# Direct one-phonon relaxation of a non-Kramers doublet

## 1. Model and result

**Doublet.** An ion with an even number of electrons has two orthogonal states $|a\rangle$ and $|b\rangle=\Theta|a\rangle$, where $\Theta$ is time reversal. They are degenerate in zero field. A field $B$ splits them without mixing them with each other or with other levels. State $|a\rangle$ lies higher by

$$\hbar\omega=g_{\rm eff}\,\mu_B B .$$

**Lattice.** The host is an isotropic harmonic continuum of density $\rho$, in equilibrium at temperature $T$. It has one longitudinal branch of speed $v_l$ and two transverse branches of speed $v_t$. The frequencies are $\omega_{\mathbf qs}=v_sq$, up to a Debye cutoff $\omega_D\gg\omega$.

**Coupling.** The ion sits at $\mathbf r=0$ and is small compared with the wavelength of sound at frequency $\omega$. It couples to one shear component of the strain of the displacement field $\mathbf u$:

$$H'=V\varepsilon,\qquad \varepsilon=\Lambda_{ij}\,\partial_ju_i(0),\qquad \Lambda_{ij}\Lambda_{ij}=9. \tag{1}$$

Repeated Cartesian indices are summed. The tensor $\Lambda$ is real, symmetric and traceless. Its norm is a convention, since a factor can be moved between $\Lambda$ and $V$; this choice fixes the prefactor 3 in the result. The electronic operator $V$ is Hermitian, even under time reversal and independent of $B$. It has the dimension of energy.

**Time reversal.** Antiunitarity means $\langle\phi|\psi\rangle=\langle\Theta\psi|\Theta\phi\rangle$. With $\Theta V=V\Theta$ and $\Theta^2=\eta=\pm1$,

$$V_{ab}=\langle a|V\Theta a\rangle=\langle\Theta V\Theta a|\Theta a\rangle=\eta\,\langle Va|\Theta a\rangle=\eta V_{ab}.$$

For an odd number of electrons $\eta=-1$, so $V_{ab}=0$ within a Kramers pair. For an even number $\eta=+1$, and a field-independent $V_{ab}\neq0$ is allowed. Time reversal also gives $V_{aa}=V_{bb}$; we take this common value to be zero.

Choose phases so that $V_{ab}=\lambda>0$. With Pauli matrices on the doublet and $\sigma_z=|a\rangle\langle a|-|b\rangle\langle b|$,

$$H=\tfrac12\hbar\omega\,\sigma_z+\lambda\,\sigma_x\,\varepsilon+H_{\rm lattice}. \tag{2}$$

**Result.** Define $T_1$ by $d\langle\sigma_z\rangle/dt=-(\langle\sigma_z\rangle-\langle\sigma_z\rangle_{\rm eq})/T_1$. To second order in $\lambda$,

$$\boxed{\frac1{T_1}=\frac{3\,|\langle a|V|b\rangle|^2\,\omega^3}{2\pi\hbar\rho v^5}\,\coth\frac{\hbar\omega}{2k_BT}} \tag{3}$$

where the mean speed $v$ is defined by

$$\frac1{v^5}=\frac{2}{5v_l^5}+\frac{3}{5v_t^5}. \tag{4}$$

## 2. Route A: golden rule and phonon counting

**Step 1. Quantise the strain.** Take a periodic box of volume $\Omega$, real unit polarisation vectors $\mathbf e_{\mathbf qs}$ and boson operators $c_{\mathbf qs}$:

$$\mathbf u(\mathbf r)=\sum_{\mathbf qs}\sqrt{\frac{\hbar}{2\rho\Omega\omega_{\mathbf qs}}}\;\mathbf e_{\mathbf qs}\left(c_{\mathbf qs}e^{i\mathbf q\cdot\mathbf r}+c^\dagger_{\mathbf qs}e^{-i\mathbf q\cdot\mathbf r}\right).$$

Insert this in (1), with $\hat{\mathbf q}=\mathbf q/q$:

$$\varepsilon=i\sum_{\mathbf qs}\sqrt{\frac{\hbar}{2\rho\Omega\omega_{\mathbf qs}}}\;q\,f_{\mathbf qs}\left(c_{\mathbf qs}-c^\dagger_{\mathbf qs}\right),\qquad f_{\mathbf qs}=\mathbf e_{\mathbf qs}\cdot\Lambda\hat{\mathbf q}.$$

**Step 2. Write the transition rates.** The strain is linear in $c$ and $c^\dagger$, so in first order it changes one phonon number by one. The transition $a\to b$ creates a phonon, and the squared matrix element of $c^\dagger$ is $n_{\mathbf qs}+1$. The golden rule gives

$$W_\downarrow=\frac{2\pi\lambda^2}{\hbar^2}\sum_{\mathbf qs}\frac{\hbar q^2f_{\mathbf qs}^2}{2\rho\Omega\omega_{\mathbf qs}}\,(n_{\mathbf qs}+1)\,\delta(\omega_{\mathbf qs}-\omega). \tag{5}$$

The transition $b\to a$ absorbs a phonon. Its rate $W_\uparrow$ is (5) with $n_{\mathbf qs}$ in place of $n_{\mathbf qs}+1$. The thermal average and the delta function turn each occupation into

$$\bar n=\frac1{e^{\hbar\omega/k_BT}-1}.$$

**Step 3. Average over directions.** A bar over a function of $\hat{\mathbf q}$ denotes its average on the unit sphere:

$$\overline{\hat q_i\hat q_j}=\frac{\delta_{ij}}3,\qquad \overline{\hat q_i\hat q_j\hat q_k\hat q_l}=\frac{\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}}{15}.$$

The three polarisations form a complete basis, so

$$\sum_s\overline{f_{\mathbf qs}^2}=\overline{|\Lambda\hat{\mathbf q}|^2}=\tfrac13\Lambda_{ij}\Lambda_{ij}=3.$$

The norm in (1) thus gives a mean weight of one per branch. The longitudinal branch has $\mathbf e=\hat{\mathbf q}$. Its weight $A_l$ and the joint weight $A_t$ of the transverse branches are

$$A_l=\frac{(\operatorname{tr}\Lambda)^2+2\Lambda_{ij}\Lambda_{ij}}{15}=\frac65,\qquad A_t=3-A_l=\frac95.$$

**Step 4. Integrate over the wavenumber.** After the angular average, $\sum_{\mathbf q}\to(\Omega/2\pi^2)\int q^2\,dq$. The volume cancels, and a branch of speed $v_s$ contributes, per unit weight,

$$\frac{2\pi\lambda^2}{\hbar^2}\,\frac1{2\pi^2}\,\frac{\hbar}{2\rho v_s}\int q^3\,\delta(v_sq-\omega)\,dq=\frac{\lambda^2\omega^3}{2\pi\hbar\rho v_s^5}.$$

Two powers of $\omega$ come from the density of modes and one from the squared strain per phonon. By (4), $A_l/v_l^5+A_t/v_t^5=3/v^5$. Hence

$$W_\downarrow=\Gamma_0(\bar n+1),\qquad W_\uparrow=\Gamma_0\bar n,\qquad \Gamma_0=\frac{3\lambda^2\omega^3}{2\pi\hbar\rho v^5}. \tag{6}$$

**Step 5. Solve for the population difference.** The populations obey $\dot p_a=-\dot p_b=-W_\downarrow p_a+W_\uparrow p_b$. With $p_a+p_b=1$ and $\langle\sigma_z\rangle=p_a-p_b$,

$$\frac{d\langle\sigma_z\rangle}{dt}=-(W_\downarrow+W_\uparrow)\langle\sigma_z\rangle-(W_\downarrow-W_\uparrow). \tag{7}$$

Therefore $1/T_1=\Gamma_0(2\bar n+1)$. Since $2\bar n+1=\coth(\hbar\omega/2k_BT)$, this is (3).

## 3. Route B: elastic radiation and equations of motion

**Step 1. Define the strain response.** Add a perturbation $-F(t)\,\varepsilon$ to the free lattice. It exerts the force density $\mathcal F_i=-F\Lambda_{ij}\partial_j\delta(\mathbf r)$, and the displacement obeys

$$\rho\,\ddot{\mathbf u}=\rho v_t^2\nabla^2\mathbf u+\rho(v_l^2-v_t^2)\nabla(\nabla\cdot\mathbf u)+\boldsymbol{\mathcal F}. \tag{8}$$

The induced strain is $\int_0^\infty\chi(\tau)F(t-\tau)\,d\tau$. For time dependence $e^{-i\omega t}$ the susceptibility and its imaginary part are

$$\chi(\omega)=\int_0^\infty\chi(\tau)e^{i\omega\tau}d\tau,\qquad \chi''(\omega)=\int_0^\infty\chi(\tau)\sin\omega\tau\,d\tau .$$

**Step 2. Solve the classical wave equation.** Put $k_l=\omega/v_l$ and $k_t=\omega/v_t$. The outgoing-wave Green function of (8) is

$$G_{ij}(\mathbf r)=\frac1{4\pi\rho\omega^2}\left[k_t^2\,\delta_{ij}\frac{e^{ik_tr}}r+\partial_i\partial_j\frac{e^{ik_tr}-e^{ik_lr}}r\right].$$

To verify it, use the Fourier transform $1/(q^2-k^2)$ of $e^{ikr}/4\pi r$. The transverse part of $G$ becomes $1/[\rho(v_t^2q^2-\omega^2)]$ and the longitudinal part $1/[\rho(v_l^2q^2-\omega^2)]$. These invert the wave operator of (8).

The source produces $u_i=-F\Lambda_{jn}\partial_nG_{ij}$. Taking the strain (1) of this field gives

$$\chi''(\omega)=-\Lambda_{im}\Lambda_{jn}\,\partial_m\partial_n\operatorname{Im}G_{ij}\big|_{\mathbf r=0}. \tag{9}$$

An undamped mode contributes to $\chi''$ at its own frequency, so the cutoff leaves (9) unchanged for $\omega<\omega_D$.

**Step 3. Expand at the ion.** The imaginary part of $G$ is regular at the origin. Use

$$\frac{\sin kr}{r}=k-\frac{k^3r^2}6+\frac{k^5r^4}{120}-\dots,\qquad \partial_i\partial_j r^4=4r^2\delta_{ij}+8x_ix_j .$$

The part of $\operatorname{Im}G_{ij}$ that is quadratic in the coordinates is

$$\frac1{4\pi\rho\omega^2}\left[-\frac{k_t^5}6\,r^2\delta_{ij}+\frac{k_t^5-k_l^5}{30}\left(r^2\delta_{ij}+2x_ix_j\right)\right].$$

The operation $\Lambda_{im}\Lambda_{jn}\partial_m\partial_n$ turns $r^2\delta_{ij}$ into $2\Lambda_{ij}\Lambda_{ij}=18$. It turns $x_ix_j$ into $(\operatorname{tr}\Lambda)^2+\Lambda_{ij}\Lambda_{ij}=9$. Thus

$$\chi''(\omega)=\frac{3k_t^5-\frac65(k_t^5-k_l^5)}{4\pi\rho\omega^2}=\frac{3\omega^3}{4\pi\rho v^5}, \tag{10}$$

with $v$ as in (4). This classical quantity contains no $\hbar$.

**Step 4. Obtain the strain noise.** Let $\varepsilon_0(t)$ be the strain operator of the free lattice, and let $\{\,,\}$ denote the anticommutator. The correlation function $C(\tau)=\frac12\langle\{\varepsilon_0(\tau),\varepsilon_0(0)\}\rangle$ is even in $\tau$. In thermal equilibrium the fluctuation–dissipation theorem gives its spectrum:

$$J(\omega)=2\int_0^\infty C(\tau)\cos\omega\tau\,d\tau=\hbar\,\chi''(\omega)\coth\frac{\hbar\omega}{2k_BT}. \tag{11}$$

**Step 5. Write the Heisenberg equations.** From (2),

$$\dot\sigma_x=-\omega\sigma_y,\qquad \dot\sigma_y=\omega\sigma_x-\frac{2\lambda}\hbar\,\varepsilon\sigma_z,\qquad \dot\sigma_z=\frac\lambda\hbar\{\varepsilon,\sigma_y\}.$$

The last product may be symmetrised because lattice and doublet operators commute at equal times.

Start at $t=0$ from a product of a doublet state and the thermal lattice state. Let the superscript 0 mark free precession. Integrating the first two equations gives

$$\sigma_y(t)=\sigma_y^0(t)-\frac{2\lambda}\hbar\int_0^t\cos\omega\tau\;\varepsilon(t-\tau)\,\sigma_z(t-\tau)\,d\tau .$$

The lattice equation is linear, so the classical response also holds for operators, with $F=-\lambda\sigma_x$:

$$\varepsilon(t)=\varepsilon_0(t)-\lambda\int_0^t\chi(\tau)\,\sigma_x(t-\tau)\,d\tau .$$

**Step 6. Collect the second order.** Insert both solutions in $\dot\sigma_z$ and average. The first-order term vanishes because $\langle\varepsilon_0\rangle=0$. At order $\lambda^2$ the operators under the integrals are the free ones, and $\sigma_z$ is constant there. Free precession gives

$$\sigma_y^0(t)=\sigma_y^0(t-\tau)\cos\omega\tau+\sigma_x^0(t-\tau)\sin\omega\tau,$$

so $\{\sigma_x^0(t-\tau),\sigma_y^0(t)\}=2\sin\omega\tau$. Then

$$\frac{d\langle\sigma_z\rangle}{dt}=-\frac{4\lambda^2}{\hbar^2}\langle\sigma_z\rangle\int_0^tC(\tau)\cos\omega\tau\,d\tau-\frac{2\lambda^2}\hbar\int_0^t\chi(\tau)\sin\omega\tau\,d\tau .$$

The first term is the action of the strain noise on the doublet. The second is the reaction of the strain that the doublet itself radiates.

**Step 7. Take the long-time limit.** Average over times with $1/\omega\ll t\ll T_1$ and extend the integrals to infinity:

$$\frac{d\langle\sigma_z\rangle}{dt}=-\frac{2\lambda^2}{\hbar^2}J(\omega)\,\langle\sigma_z\rangle-\frac{2\lambda^2}\hbar\chi''(\omega). \tag{12}$$

With (11),

$$\frac1{T_1}=\frac{2\lambda^2}\hbar\,\chi''(\omega)\coth\frac{\hbar\omega}{2k_BT}. \tag{13}$$

Inserting (10) gives (3). The stationary point of (12) is $\langle\sigma_z\rangle_{\rm eq}=-\tanh(\hbar\omega/2k_BT)$, the Boltzmann value.

## 4. What each route assumes

**Both routes**

- The doublet is closed: no other level exchanges population with it.
- The coupling is linear in the strain at a point, and the lattice is harmonic.
- The equation for $\langle\sigma_z\rangle$ is kept to order $\lambda^2$, with $\omega$ the unperturbed splitting.
- A time window $1/\omega\ll t\ll T_1$ exists, which requires $\omega T_1\gg1$.
- At the start of each such interval the lattice is thermal at $T$ and uncorrelated with the ion. This extends the short-time equation to the whole decay.

**Route A in addition**

- The lattice is described by quantised normal modes with Bose occupations.
- The mode frequencies are spaced closely compared with $1/t$, so that the sum (5) becomes an integral.
- The state of the doublet is specified by two populations, which obey a rate equation.

**Route B in addition**

- The medium is unbounded: radiated waves do not return to the ion.
- Thermal equilibrium enters through the fluctuation–dissipation theorem, which supplies the hyperbolic cotangent.

Route B needs no premise about coherences, since $\langle\sigma_x\rangle$ and $\langle\sigma_y\rangle$ drop out in Step 6. It uses the Debye model through (10) and nowhere else. Equation (13) therefore holds for any harmonic host that meets the shared premises and has $\chi''$ smooth near $\omega$.

Comparing (7) with (12) links the two descriptions:

$$W_\downarrow+W_\uparrow=\frac{2\lambda^2}{\hbar^2}J(\omega),\qquad W_\downarrow-W_\uparrow=\frac{2\lambda^2}{\hbar}\chi''(\omega)=\Gamma_0 .$$

## 5. Field and temperature dependence

Put $x=\hbar\omega/2k_BT$, so that $1/T_1=\Gamma_0\coth x$.

**High temperature, $\hbar\omega\ll k_BT$.** From $x\coth x=1+x^2/3+\dots$, the leading term is

$$\frac1{T_1}\simeq\frac{3\lambda^2\omega^2k_BT}{\pi\hbar^2\rho v^5}=\frac{3\lambda^2g_{\rm eff}^2\mu_B^2k_B}{\pi\hbar^4\rho v^5}\,B^2T . \tag{14}$$

The $B^2T$ law uses two premises of Section 1: $\omega\propto B$, and $\lambda$ independent of $B$.

**Low temperature, $T\to0$.** Here $\bar n\to0$ and $W_\uparrow\to0$. The rate tends to that of spontaneous phonon emission, $\Gamma_0\propto\omega^3\propto B^3$.

**Crossover.** Doubling the field at fixed $T$ multiplies the rate by $8\coth2x/\coth x=4(1+\tanh^2x)$. This factor rises from 4 at high temperature to 8 at $T=0$.

## 6. A model of Fe²⁺ in MgO

Fe²⁺ has an even number of electrons. Model it by an assumed effective spin $S=1$, with the field along $z$ and

$$H_0=g\mu_BBS_z,\qquad V=V_0(S_x^2-S_y^2),\qquad \varepsilon=\frac3{\sqrt2}\,(\partial_xu_x-\partial_yu_y).$$

This strain has the norm required by (1). In the $S_z$ basis, $V=V_0(|{+1}\rangle\langle-1|+|{-1}\rangle\langle+1|)$. The state $|0\rangle$ is uncoupled, so $|\pm1\rangle$ form a closed doublet with $\lambda=V_0$ and $g_{\rm eff}=2g$.

Assume $g$ = 3.5, $V_0/hc$ = 200 cm⁻¹ and $\rho$ = 3600 kg/m³. The speeds, field and times below are those of this model.

Compiled values for MgO (Råsander 2015, temperature not stated) are $C_{11}$ = 306 GPa, $C_{12}$ = 95 GPa, $C_{44}$ = 157 GPa and a Debye temperature $\theta_D$ = 945 K. Define the isotropic host by the orientation average of the stiffness:

$$\rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad \rho v_t^2=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

Then $v_l$ = 9.82 km/s, $v_t$ = 6.16 km/s and, by (4), $v$ = 6.73 km/s.

A splitting $\omega/2\pi$ = 9 GHz corresponds to $B$ = 91.9 mT. Equation (6) gives $\Gamma_0$ = 259 s⁻¹. At $T$ = 2 K, $x$ = 0.108 and $T_1$ = 0.415 ms. The rate exceeds the high-temperature form (14) by 0.39 %.

With $\omega_D=k_B\theta_D/\hbar$, the ratio $\omega/\omega_D$ is 4.6 × 10⁻⁴, and $\omega T_1$ is 2.3 × 10⁷. The premises $\omega\ll\omega_D$ and $\omega T_1\gg1$ are met.

At the same frequency and other temperatures:

| $T$ (K) | $\coth x$ | $T_1$ from (3) (ms) | $T_1$ from (14) (ms) |
|---|---|---|---|
| 4 | 18.5 | 0.208 | 0.208 |
| 2 | 9.30 | 0.415 | 0.416 |
| 0.2 | 1.26 | 3.06 | 4.16 |
| 0.02 | 1 | 3.85 | 41.6 |

On cooling below $\hbar\omega/2k_B$ = 0.216 K, $T_1$ levels off toward the spontaneous-emission lifetime $1/\Gamma_0$ = 3.85 ms.

A single bend joins this plateau to the $1/T$ decline when $T_1$ from (3) is plotted against temperature on logarithmic axes, for the model at fixed $\omega/2\pi$ = 9 GHz. The high-temperature form (14) merges with the full result above the bend, is too long by a factor of 1.31 at $T=\hbar\omega/2k_B$, and keeps rising on further cooling.

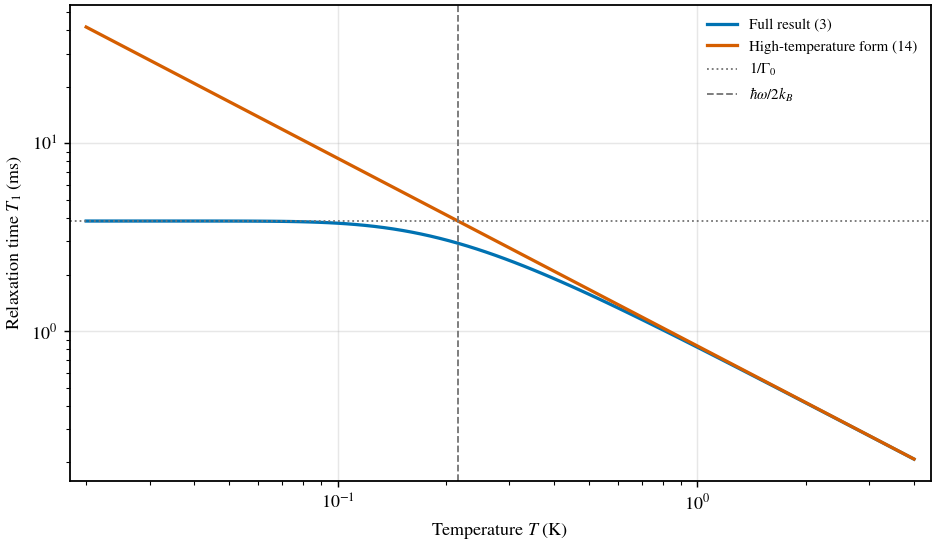

